**Lecturer:** Here is the problem. An EUV scanner of wavelength $\lambda=$ 13.5 nm and numerical aperture 0.33 images a grating of wafer pitch $p=$ 44 nm in vacuum, $n=1$. The source is one uniform slit pole. With $s=n\sin\theta$ measured on the wafer side, the pole is centred on $s_0=\lambda/(2p)$ and has half-width $D=$ 0.03 along the diffraction direction. Find the defocus at which the fringe contrast first vanishes, and the total depth of focus that keeps contrast at 0.8 or more.

Take a model in which the rays lie in the plane of diffraction, the fields are scalar, and the lens is free of aberrations. The transmitted orders have equal intensity $I_0$ for every source point and are in phase at $x=z=0$.

**Student:** How do you know that only two orders get through?

**Lecturer:** A source point at $s_0+u$, with $|u|\le D$, sends orders to $u\pm s_0,\ u\pm3s_0,\dots$ Here $s_0=$ 0.153. The inner pair reaches at most $s_0+D=$ 0.183, inside the aperture. The next pair starts at $3s_0-D=$ 0.430, outside it.

**Student:** Then the two beams are symmetric. Defocus delays both equally, so contrast never drops.

**Lecturer:** That holds at $u=0$. Elsewhere, use the paraxial phase of each beam:

$$\phi(s)=\frac{2\pi}{\lambda}\left[sx+z\left(n-\frac{s^2}{2n}\right)\right].$$

The beams sit at $s_\pm=u\pm s_0$, so $s_+-s_-=\lambda/p$ and $s_+^2-s_-^2=4s_0u=2\lambda u/p$. Their phase difference is

$$\Delta\phi=\frac{2\pi x}{p}-\frac{2\pi zu}{np}.$$

**Student:** But each source point still gives $2I_0(1+\cos\Delta\phi)$. That is full contrast!

**Lecturer:** Yes, with its fringes shifted by $zu/n$. Different source points are mutually incoherent, so we average their intensities over the pole:

$$I=\frac{1}{2D}\int_{-D}^{D}2I_0(1+\cos\Delta\phi)\,du
=2I_0\left[1+\frac{\sin X}{X}\cos\frac{2\pi x}{p}\right],\qquad X=\frac{2\pi zD}{np}.$$

The contrast is $|\sin X/X|$. Its first zero is at $|X|=\pi$:

$$|z_0|=\frac{np}{2D}=\frac{1\times 44\ \text{nm}}{2\times 0.03}=733\ \text{nm}.$$

At that defocus the shifts run from $-p/2$ to $p/2$, one full period, and the fringes average out.

**Student:** So the depth of focus is twice that?

**Lecturer:** No, at $z_0$ there is no pattern left. We need $\sin X/X=$ 0.8.

**Student:** Couldn't that have several solutions?

**Lecturer:** Not for $X>0$. The slope of $\sin X/X$ has the sign of $X\cos X-\sin X$, which starts at zero and has derivative $-X\sin X<0$ on $0<X<\pi$. The contrast therefore falls steadily to zero there. Beyond $\pi$ it stays below $1/\pi=$ 0.318, which is less than 0.8. The single root is $X_q=$ 1.131, so

$$|z_q|=\frac{npX_q}{2\pi D}=264\ \text{nm},$$

and the total depth of focus is $2|z_q|=$ 528 nm.

**Student:** Surely the exposure level drifts through focus too?

**Lecturer:** The mean over $x$ is $2I_0$ at every $z$. At $x=\pm p/4$ the cosine vanishes, so the intensity there is also $2I_0$ at every $z$. With a threshold of $2I_0$, the bright line stays $p/2=$ 22 nm wide for all $|z|<|z_0|$.

**Student:** And a shorter wavelength wouldn't change the depth?

**Lecturer:** Not at fixed $n$, $p$ and $D$, if the pole is recentred on $\lambda/(2p)$ and the same two orders pass: $\lambda$ has cancelled from $X$. Halving $D$ does change it, doubling both $|z_0|$ and $|z_q|$.

The plot below shows the contrast $|\sin X/X|$ against defocus on one side of focus for $D=$ 0.03 and for half that value, with $p=$ 44 nm and $n=$ 1 held fixed. For the wider pole the curve crosses the required contrast at $|z_q|$, well before its first zero at $|z_0|$. For the narrower pole both the crossing and the first zero lie twice as far out.

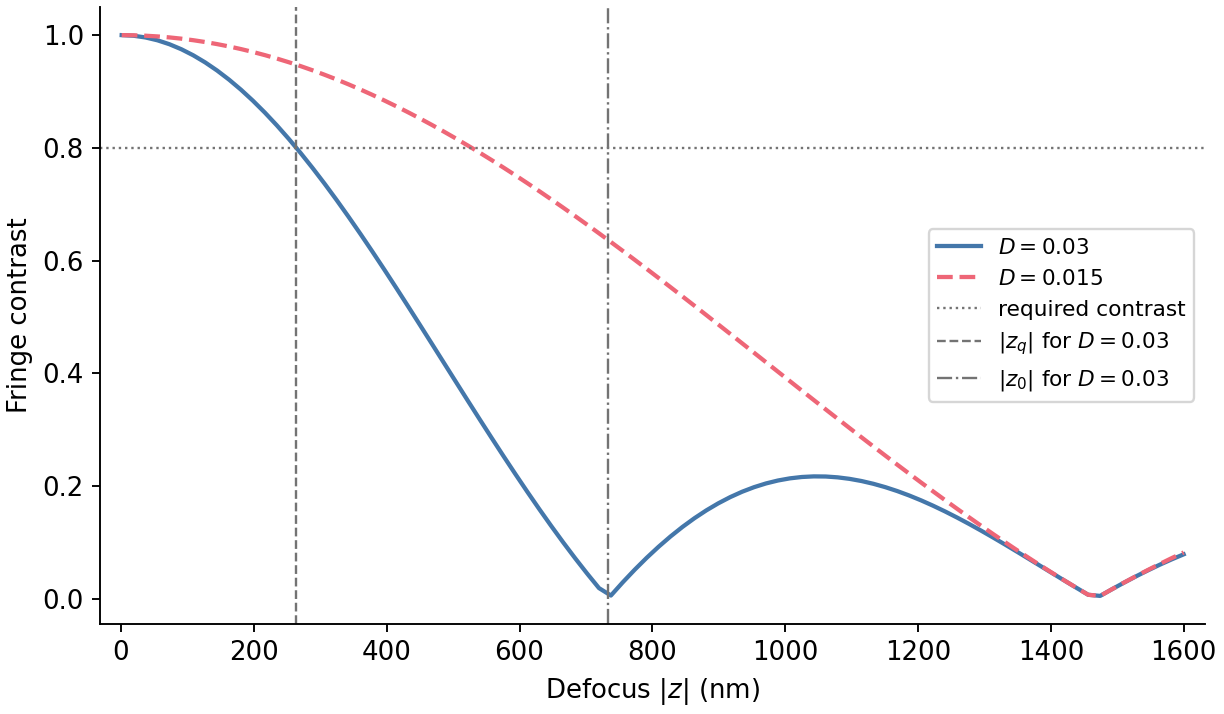

